# How fast can a matched coil follow a pulse edge?

**Student:** I want to pulse the radio-frequency drive of a hydrogen ion source. The generator can switch its voltage abruptly, so why shouldn't the coil field have an equally abrupt edge?

**Lecturer:** Because the field belongs to a resonant circuit, and its stored energy has to be built up or removed. Let's fix the premises.

1. Coil and plasma together present a constant inductance $L$ in series with a constant resistance $R$. This $R$ is the total load: coil loss plus the resistance contributed by the plasma.
2. A series capacitor $C$ tunes the circuit to the drive frequency: $\omega = 1/\sqrt{LC}$.
3. The generator is a voltage source $V_g(t)$ with internal resistance $R_g$. It feeds the series circuit directly through an ideal transformer with turns ratio $n:1$.
4. Switching off sets $V_g=0$ but leaves $R_g$ in place.
5. The magnetic field of the coil current at a fixed point is proportional to the coil current $I$.

Amplitudes are peak values. A time constant is the time in which a decaying exponential falls by the factor $1/e$.

## The resistance that damps the circuit

**Student:** Then the damping resistance is $R$. The generator supplies power; it doesn't consume the coil's energy.

**Lecturer:** Its internal resistance does. On the primary side,

$$V_1 = V_g - R_g I_1 .$$

The ideal transformer gives $V_1=nV_2$ and $I_1=I_2/n$, where $I_2=I$ is the coil current. Substitute and divide by $n$:

$$V_2=\frac{V_g}{n}-\frac{R_g}{n^2}\,I .$$

So the coil sees a source $V=V_g/n$ with series resistance $R_s=R_g/n^2$. With capacitor charge $q$ and $I=dq/dt$, the loop equation is

$$L\frac{dI}{dt}+R_t I+\frac{q}{C}=V(t),\qquad R_t=R+R_s .$$

**Student:** And matching fixes $R_s$?

**Lecturer:** Yes. At resonance the reactances of $L$ and $C$ cancel, so the secondary load is $R$ and the generator sees $n^2R$. A match means $n^2R=R_g$. Hence

$$R_s=\frac{R_g}{n^2}=R,\qquad R_t=2R .$$

## The loaded quality factor

**Student:** I would still have written the quality factor as $\omega L/R$.

**Lecturer:** That is the unloaded value, which counts the loss in $R$ alone. The loaded one counts the loss in every resistance of the loop:

$$Q_L=\omega\,\frac{\text{stored energy}}{\text{average power dissipated in } R_t}.$$

Take a steady current $I=I_0\sin\omega t$. The oscillating charge is $q=-(I_0/\omega)\cos\omega t$. Since $1/C=\omega^2L$, the stored energy is

$$W=\tfrac12LI^2+\frac{q^2}{2C}
=\tfrac12LI_0^2(\sin^2\omega t+\cos^2\omega t)=\tfrac12LI_0^2 .$$

The average of $\sin^2\omega t$ over a cycle is $1/2$, so the dissipated power is $\tfrac12R_tI_0^2$. Therefore

$$Q_L=\frac{\omega L}{R_t}=\frac{\omega L}{2R}$$

for the matched circuit. This is half the unloaded value.

## Switching off

**Student:** That is a steady-state quantity. Why should it say anything about a transient?

**Lecturer:** Because the same $R_t$ and $L$ govern the free motion. Set $V=0$ and differentiate the loop equation once:

$$\frac{d^2I}{dt^2}+\frac{R_t}{L}\frac{dI}{dt}+\omega^2I=0 .$$

The trial function $e^{st}$ gives $s^2+(R_t/L)s+\omega^2=0$. For $Q_L>1/2$ the roots are complex:

$$s=-\gamma\pm i\omega_d,\qquad
\gamma=\frac{R_t}{2L}=\frac{\omega}{2Q_L},\qquad
\omega_d=\sqrt{\omega^2-\gamma^2}.$$

The free current is a sinusoid of frequency $\omega_d$ multiplied by $e^{-\gamma t}$. By premise 5 the field amplitude decays in the same way, with time constant

$$\tau_a=\frac1\gamma=\frac{2Q_L}{\omega}.$$

**Student:** I have seen $Q_L/\omega$ without the factor 2.

**Lecturer:** That is the time constant of the energy. After one free period $T_d=2\pi/\omega_d$, both $I$ and $q$ have been multiplied by $e^{-\gamma T_d}$. The energy is quadratic in them, so it has been multiplied by $e^{-2\gamma T_d}$. From period to period it follows an exponential with

$$\tau_E=\frac1{2\gamma}=\frac{Q_L}{\omega}.$$

Now insert the matched value $Q_L=\omega L/(2R)$:

$$\boxed{\;\tau_a=\frac{2Q_L}{\omega}=\frac LR,\qquad \tau_E=\frac{Q_L}{\omega}=\frac{L}{2R}\;}$$

**Student:** What if the generator becomes a short circuit when it is off?

**Lecturer:** Then premise 4 is replaced by $R_s=0$, so $R_t=R$ and $\tau_a=2L/R$. The field lasts twice as long, since half of the damping has gone.

## Switching on

**Student:** You have treated the falling edge. The rising edge is driven, so it could be different.

**Lecturer:** Let's solve it. Apply $V=V_0\sin\omega t$ from $t=0$, with $I=0$ and $q=0$ at the start. For $t>0$ the differentiated loop equation is

$$L\frac{d^2I}{dt^2}+R_t\frac{dI}{dt}+L\omega^2I=\omega V_0\cos\omega t .$$

Try $I_p=(V_0/R_t)\sin\omega t$. Its first and third terms cancel, and the middle term equals the right-hand side, so it is a particular solution. Add the free solution $e^{-\gamma t}(a\cos\omega_dt+b\sin\omega_dt)$.

The condition $I(0)=0$ gives $a=0$. The original loop equation at $t=0$ gives $L\,I'(0)=V(0)=0$, hence

$$\frac{V_0\omega}{R_t}+b\,\omega_d=0,\qquad b=-\frac{V_0}{R_t}\frac{\omega}{\omega_d}.$$

The result is

$$I(t)=\frac{V_0}{R_t}\left[\sin\omega t-\frac{\omega}{\omega_d}e^{-\gamma t}\sin\omega_dt\right].$$

**Student:** Two different frequencies. I don't see a simple envelope there.

**Lecturer:** Replace the bracket by $(1-e^{-\gamma t})\sin\omega t$ and bound the error. The difference between the two expressions is

$$e^{-\gamma t}\left[\sin\omega t-\frac{\omega}{\omega_d}\sin\omega_dt\right].$$

Split off $\sin\omega t-\sin\omega_dt$, whose magnitude is at most $(\omega-\omega_d)t$. The remainder has magnitude at most $\omega/\omega_d-1$. Since $te^{-\gamma t}\le 1/(e\gamma)$ and $e^{-\gamma t}\le1$, the error is at most

$$\delta=\frac{\omega}{\omega_d}-1+\frac{\omega-\omega_d}{e\,\gamma},$$

measured in units of the final current amplitude. With $\omega_d/\omega=\sqrt{1-1/(4Q_L^2)}$ and $\gamma=\omega/(2Q_L)$, this bound tends to zero as $Q_L$ grows. Within it, the current amplitude rises as

$$A(t)=A_\infty\left(1-e^{-t/\tau_a}\right),\qquad A_\infty=\frac{V_0}{R_t}.$$

The rising and falling edges therefore share the time constant $\tau_a$.

## From time constant to edge duration

**Student:** My pulse specification gives a rise from one tenth to nine tenths of the final amplitude.

**Lecturer:** Solve $A/A_\infty=p$ to get $t=-\tau_a\ln(1-p)$. Subtract the time for $p=1/10$ from that for $p=9/10$:

$$t_{\rm rise}=\tau_a\ln\frac{9/10}{1/10}=\tau_a\ln9=\frac{2Q_L}{\omega}\ln9 .$$

The exponential fall from nine tenths to one tenth takes the same time.

**Student:** Power goes as amplitude squared. So the power edges take half as long.

**Lecturer:** That holds for the fall. In the envelope description the load power is $P=\tfrac12RA^2$, so it falls as $e^{-2t/\tau_a}=e^{-t/\tau_E}$, and the fall takes $\tau_E\ln9$.

On the rise, however, $P/P_\infty=(1-e^{-t/\tau_a})^2$. Expanding the square gives $1-2e^{-t/\tau_a}+e^{-2t/\tau_a}$, whose slowest term decays with $\tau_a$. Setting the power fraction to $p$ gives $t=-\tau_a\ln(1-\sqrt p)$, so

$$t_{{\rm rise},P}=\tau_a\ln\frac{1-\sqrt{1/10}}{1-\sqrt{9/10}} .$$

This is longer than the amplitude rise.

The power curve lies below the amplitude curve on both edges, so power reaches nine tenths later on the rise but drops to one tenth sooner on the fall. The curves show the envelope amplitude and the load power as fractions of their steady values, against time in units of $\tau_a$. Each edge starts at $t=0$, with the drive stepped straight to its final amplitude or to zero and $R_t$ held fixed.

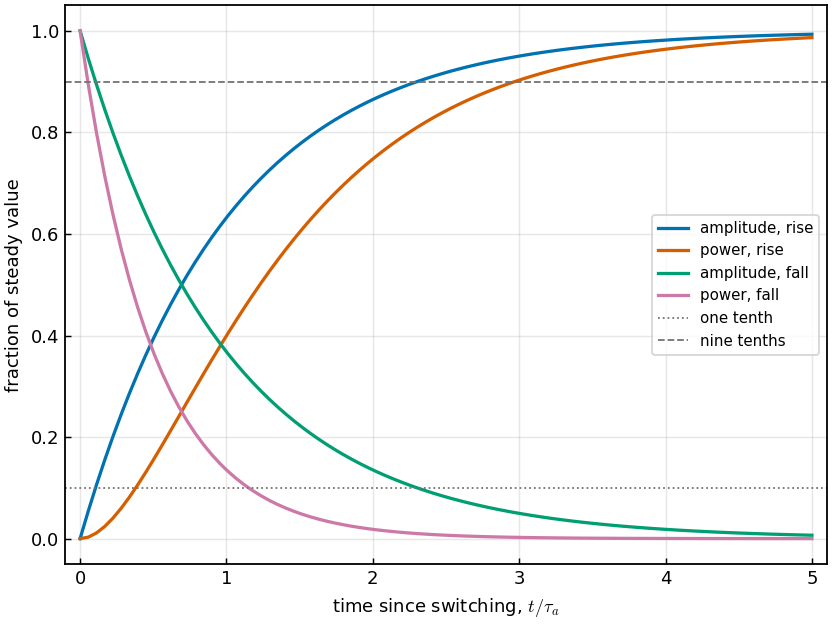

**Student:** Then I can beat your limit. I start with too much voltage and reduce it when the field gets there.

**Lecturer:** You can, and that shows which premise the limit needs: the drive steps straight to its final amplitude. Suppose the initial drive is $k>1$ times the final one. In the envelope description the target is reached when $k(1-e^{-t/\tau_a})=1$, or

$$t=\tau_a\ln\frac{k}{k-1}.$$

Overdrive shortens the edge at the price of a larger initial voltage. The circuit's time constant $\tau_a$ is unchanged.

## A model hydrogen ion source

**Student:** Give me numbers for a source driven at 2 MHz.

**Lecturer:** Take a model source with these assumed parameters:

| Assumed quantity | Value |
|---|---:|
| inductance $L$ | 3.5 µH |
| coil loss resistance | 0.5 Ω |
| plasma contribution to the resistance | 2.5 Ω |
| generator resistance $R_g$ | 50 Ω |

The total load is $R=$ 3 Ω. Matching needs $n=\sqrt{R_g/R}=$ 4.08, and tuning needs $C=1/(\omega^2L)=$ 1.81 nF. The loaded quality factor is

$$Q_L=\frac{\omega L}{2R}=7.33.$$

The edge times follow:

| Quantity | Formula | Time in µs |
|---|---|---:|
| amplitude time constant | $2Q_L/\omega=L/R$ | 1.17 |
| energy time constant | $Q_L/\omega=L/(2R)$ | 0.583 |
| amplitude rise or fall | $\tau_a\ln9$ | 2.56 |
| power fall | $\tau_E\ln9$ | 1.28 |
| power rise | $\tau_a\ln\frac{1-\sqrt{1/10}}{1-\sqrt{9/10}}$ | 3.02 |

**Student:** And the error from the envelope on the rising edge?

**Lecturer:** The bound $\delta$ evaluates to 1.49 percent of the final current amplitude. In this model the amplitude edge spans 5.13 drive cycles, however abruptly the generator voltage is switched to its final amplitude.